# The dose that leaves, and the excess it leaves behind

Dear colleague,

Excess interstitials that escape to the surface leave behind a time-integrated concentration, and it is this integral that moves a dilute boron marker. The problems below derive it, turn it into a test of a stiff solver, and apply it to a shallow boron implant.

Depth $x$ runs from the surface at $x=0$ to a reflecting back plane at $x=L$. $C(x,t)$ is the free interstitial concentration minus its equilibrium value $C^*$. $B(x,t)$ counts the interstitials bound in clusters and traps, again above equilibrium with $C^*$. The premises are:

- The temperature is constant, and so are $C^*$ and the free diffusivity $D$.
- Clusters and traps are immobile, and vacancies take no part.
- The surface absorbs perfectly, so $C(0,t)=0$. The back plane passes no flux.
- Every trap finally releases what it holds, so that the total excess content of the layer tends to zero.

The quantity sought is

$$M(x)=\int_0^\infty C(x,t)\,dt .$$

## Problem 1. Remove the cluster kinetics

Clusters grow and shrink by single interstitials, $I_n+I\rightleftharpoons I_{n+1}$, with net forward rate $R_n$ per volume and largest size $N$. Traps react as $T+I\rightleftharpoons TI$ with net rate $R_T$. Find an equation free of all these rates.

**Solution.** The first reaction, $n=1$, consumes two free interstitials, and each of the others consumes one:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}-2R_1-\sum_{n=2}^{N-1}R_n-R_T .$$

A cluster of size $n\ge2$ appears at rate $R_{n-1}$ and disappears at rate $R_n$, with $R_N=0$. The bound content therefore changes at the rate

$$\frac{\partial B}{\partial t}=\sum_{n=2}^{N}n(R_{n-1}-R_n)+R_T=2R_1+\sum_{n=2}^{N-1}R_n+R_T .$$

In the last step each $R_n$ with $n\ge2$ occurs with weight $(n+1)-n=1$. Adding the two equations gives, for $U=C+B$,

$$\frac{\partial U}{\partial t}=D\frac{\partial^2 C}{\partial x^2}. \tag{1}$$

The rates may be nonlinear and may depend on depth, since their form was never used. The left side contains all interstitials, while the right side contains the mobile ones.

## Problem 2. Integrate over the anneal

At $t=0$ the total excess is $U(x,0)=S(x)$, free or bound in any proportion. Find $M(x)$, first for general $S$ and then for a dose $Q$ per area placed at depth $R_p<L$.

**Solution.** Stop the clock at a finite time $T$ and write $M_T(x)=\int_0^T C\,dt$. Equation (1) integrates to

$$D\,M_T''(x)=U(x,T)-S(x),\qquad M_T(0)=0,\quad M_T'(L)=0 .$$

Integrate once from $x$ to $L$, then once from $0$ to $x$, and exchange the order of the two integrals:

$$M_T(x)=\frac1D\int_0^L \min(x,x')\,\bigl[S(x')-U(x',T)\bigr]\,dx'. \tag{2}$$

The weight $\min(x,x')$ is at most $x$. The term with $U$ is thus bounded by $(x/D)\int_0^L|U(x',T)|\,dx'$, which vanishes as the layer empties. Hence

$$M(x)=\frac1D\int_0^L\min(x,x')\,S(x')\,dx'. \tag{3}$$

For $S(x)=Q\,\delta(x-R_p)$ this becomes

$$\boxed{M(x)=\frac{Q\,\min(x,R_p)}{D}} \tag{4}$$

The integral rises linearly from the surface to $R_p$ and stays constant below. You can read the shape from the net flux. The whole dose $Q$ crosses every plane between source and surface, which requires the slope $Q/D$. Through a plane below the source, as many interstitials return as went down, so the slope there is zero.

An interstitial captured and released again elsewhere does not count as a new source, because $S$ is the total content at $t=0$. The length $L$ has dropped out, so (4) also holds in the limit $L\to\infty$.

## Problem 3. Give the source a width

In a shallow implant the source may be as wide as it is deep. Take $L\to\infty$ and the model profile $S(x)=Q\,x\,e^{-x/a}/a^2$. Find $M(x)$ and compare it with that of a point source at the same mean depth.

**Solution.** The mean depth is $\int_0^\infty xS\,dx/Q=2a$. Splitting (3) at $x'=x$ gives

$$M(x)=\frac1D\left[\int_0^x x'S(x')\,dx'+x\int_x^\infty S(x')\,dx'\right]
=\frac QD\left[2a-(x+2a)\,e^{-x/a}\right]. \tag{5}$$

For $x\gg a$ this tends to $2aQ/D$, the plateau of a point source at $R_p=2a$. The same follows for any source of finite extent: below its deepest point $\min(x,x')=x'$, and (3) reduces to $Q\langle x'\rangle/D$. Deep down, $R_p$ therefore means the mean depth of the excess interstitials.

Within the source the width matters. At $x=2a$ equation (5) gives the fraction $1-2e^{-2}$ of the plateau, or 72.9 %, where the point source gives the full plateau.

How deep must you look before the width of the source ceases to matter? The plot shows $M(x)$ in units of the plateau $2aQ/D$ for the wide source and for a point source of the same dose and mean depth, both with $L\to\infty$. The gap between the curves is widest at the mean depth $x=2a$ and closes deeper down, where the wide source approaches the same plateau.

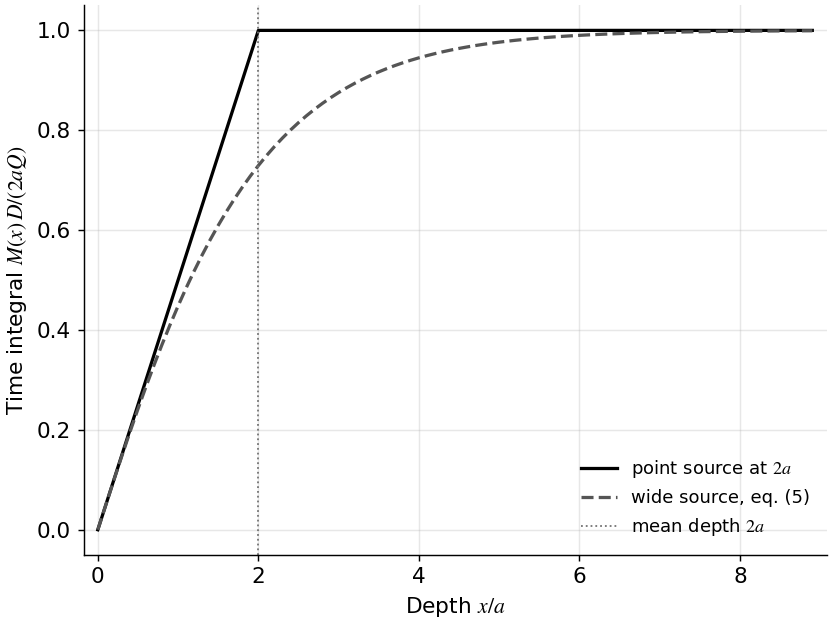

## Problem 4. See what the traps do change

Let traps capture free interstitials at the uniform rate $k$ and release them at the rate $r$, both per unit time. All of $Q$ starts bound at $R_p$. Confirm (4) from the time-dependent solution, and find the mean time at which the excess passes a given depth.

**Solution.** The equations are

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-kC+rB,\qquad \frac{\partial B}{\partial t}=kC-rB .$$

Take Laplace transforms, marked by a hat, with variable $s$. The second equation gives $\hat B=[k\hat C+Q\,\delta(x-R_p)]/(s+r)$. Inserted in the first, it yields

$$D\hat C''-Dq^2\hat C=-\frac{rQ}{s+r}\,\delta(x-R_p),\qquad q^2=\frac sD\left(1+\frac{k}{s+r}\right).$$

With $x_<=\min(x,R_p)$ and $x_>=\max(x,R_p)$, the solution that vanishes at the surface and has zero slope at $L$ is

$$\hat C(x,s)=\frac{rQ}{s+r}\;\frac{\sinh(qx_<)\,\cosh\bigl(q(L-x_>)\bigr)}{D\,q\,\cosh(qL)} .$$

As $s\to0$, $q\to0$ as well, and $\hat C\to Qx_</D$. This limit is the time integral of $C$, so (4) is recovered. Both $k$ and $r$ have disappeared.

They reappear in the next order. The mean time, weighted with $C$, is

$$\tau(x)=\frac{\int_0^\infty t\,C\,dt}{\int_0^\infty C\,dt}=-\left.\frac{\partial\ln\hat C}{\partial s}\right|_{s=0}.$$

To first order in $s$, $q^2=s(1+k/r)/D$. Expanding the hyperbolic functions to order $q^2$ gives

$$\tau(x)=\frac1r+\left(1+\frac kr\right)\frac{2Lx_>-x_>^2-x_<^2/3}{2D}. \tag{6}$$

Trapping delays the excess, since $\tau$ grows with $k$, but it leaves the area under $C(t)$ unchanged. The mean time also grows linearly with $L$, although the area does not depend on $L$.

## Problem 5. Turn the result into a solver test

Place nodes at $x_i=ih$, $i=0,\dots,n$, with $C_0=0$ and a reflecting face at $x_n+h/2$. Advance by backward Euler with steps $\Delta t_m$ of any length. Let $\varepsilon_i^m$ be the interstitials per volume created in cell $i$ by an imperfect balance in step $m$, for instance by an unconverged Newton iteration. Find the discrete time integral $M_i=\sum_m\Delta t_m C_i^m$ after $P$ steps.

**Solution.** Summed over free and bound species, one step reads

$$U_i^m-U_i^{m-1}=-\frac{D\,\Delta t_m}{h^2}\,(KC^m)_i+\varepsilon_i^m .$$

Here $K$ is tridiagonal with $2$ on the diagonal and $-1$ beside it, except that $K_{nn}=1$ at the reflecting end. The reaction terms cancel as in Problem 1, provided the code uses the same discrete rate in the free and the bound equation.

The inverse of $K$ is $(K^{-1})_{ij}=\min(i,j)$. To see this, fix $j$ and apply $K$ to $\min(i,j)$ as a function of $i$. On either straight part the result is zero. At the kink $i=j<n$ it is $-(j-1)+2j-j=1$, and for $i=j=n$ it is $-(n-1)+n=1$. In the last row with $j<n$ it is $-j+j=0$.

Summing the steps and applying $K^{-1}$ gives

$$M_i=\frac{h^2}{D}\sum_{j=1}^{n}\min(i,j)\left[U_j^0-U_j^P+\sum_{m=1}^{P}\varepsilon_j^m\right]. \tag{7}$$

Put the dose on one node, $U_j^0=Q/h$, let the layer empty, and keep the balance closed. Then $M_i=Q\min(x_i,x_j)/D$, which is (4) at the nodes. Mesh spacing, step lengths and cluster rates have all cancelled. If your code uses the time step, the interior diffusion term and the initial dose given above, a deviation thus points to one of three things: a leak in the balance, an unfinished anneal, or a boundary condition or time sum that differs from the one above.

The time sum must use the end-of-step values. With start-of-step values and a constant step $\Delta t$, the sum shifts by $\Delta t\,(C_i^0-C_i^P)$.

Equation (7) also weighs the leaks. A spurious dose $q$ at depth $x_j$ changes $M_i$ by $q\min(x_i,x_j)/D$. If both the observation depth $x$ and the leak lie below $R_p$, with the leak no shallower than $x$, the relative error is

$$\frac{\delta M}{M}=\frac qQ\,\frac{x}{R_p}. \tag{8}$$

A small $R_p$ therefore amplifies errors of the balance made deep in the substrate.

## Problem 6. Translate the integral into boron motion

A thin, dilute boron marker lies at depth $x_m$. Boron moves by mobile boron–interstitial pairs in local equilibrium with substitutional boron and free interstitials. The interstitials carried by the marker's pairs are left out of the balance (1). Find the variance that the excess adds to the marker, to first order in the boron diffusivity $D_B$ at $C=0$.

**Solution.** The pair concentration is proportional to the product of boron and free interstitial concentrations, so the boron concentration $C_B$ obeys

$$\frac{\partial C_B}{\partial t}=\frac{\partial^2}{\partial x^2}\bigl(D_B\,g\,C_B\bigr),\qquad g=1+\frac{C}{C^*}.$$

Multiply by $(x-x_m)^2$ and integrate by parts twice, with no boron at the boundaries:

$$\frac{d}{dt}\int (x-x_m)^2C_B\,dx=2D_B\int g\,C_B\,dx .$$

The same procedure with the factor $(x-x_m)$ gives zero, so the mean depth stays at $x_m$. The right side already carries one factor $D_B$. To first order the marker may therefore be held at $x_m$ there. Divide by the marker dose, integrate over time and keep the part due to $C$:

$$\Delta\sigma^2=2D_B\,t_{\rm eq},\qquad t_{\rm eq}=\frac{M(x_m)}{C^*}. \tag{9}$$

The time $t_{\rm eq}$ is the length of an anneal at $C=0$ that would add the same variance. For $x_m\ge R_p$, equation (4) makes it $QR_p/(DC^*)$.

## Problem 7. Apply it to a 1 keV boron implant

Take a model of a 1 keV boron implant with these assumed parameters:

- mean depth of the excess interstitials $R_p$ = 5 nm and dose $Q$ = 10¹⁴ $\mathrm{cm^{-2}}$;
- $D$ = 10⁻⁷ $\mathrm{cm^2/s}$, $C^*$ = 10¹⁰ $\mathrm{cm^{-3}}$ and $D_B$ = 5 × 10⁻¹⁷ $\mathrm{cm^2/s}$;
- a dilute boron marker at $x_m$ = 100 nm and a back plane at $L$ = 1000 nm.

Boron–interstitial clusters in the implanted layer count as temporary traps. Find the time-integrated excess, the marker broadening, the effect of two different trap kinetics, and the effect of a small leak in the solver.

**Solution.** The marker lies below $R_p$, so (4) gives the plateau

$$M(x_m)=\frac{QR_p}{D},$$

which is 5.00 × 10¹⁴ $\mathrm{s\,cm^{-3}}$. Nearer the surface, at a depth of 2 nm, a point source gives $Qx/D$, or 2.00 × 10¹⁴ $\mathrm{s\,cm^{-3}}$.

From (9), $t_{\rm eq}$ is 50000 s. The added standard deviation, $\sqrt{2D_Bt_{\rm eq}}$, is 22.4 nm to first order in $D_B$. One such deviation above $x_m$ still lies deeper than $R_p$, where $M$ has its plateau value.

Now let all of $Q$ start bound and compare two assumed sets of the trap rates of Problem 4. The mean times at the marker follow from (6):

| Set | $k$ (1/s) | $r$ (1/s) | $M(x_m)$ ($\mathrm{s\,cm^{-3}}$) | $\tau(x_m)$ (s) |
|---|---|---|---|---|
| A | 10⁴ | 0.1 | 5.00 × 10¹⁴ | 960 |
| B | 100 | 1 | 5.00 × 10¹⁴ | 1.96 |

The mean times differ by a factor of more than 100, while the integral is the same. The final marker broadening therefore cannot tell you which set is right. A series of interrupted anneals can, because (2) then retains the content $U(x,T)$ that has not yet left.

For the solver, assume a spurious dose of 0.1 % of $Q$, created below the marker. By (8) it changes $M(x_m)$ by 2 %, an amplification by the factor $x_m/R_p$ = 20. The tolerance on the interstitial balance should be tightened by that factor relative to the accuracy you want in $M$.

The plateau is proportional to $R_p$. At fixed $Q$, halving the mean depth halves both $M(x_m)$ and the variance added to the marker: each interstitial has half the distance to cover to the surface, and the slope $Q/D$ has half the depth over which to build up the excess.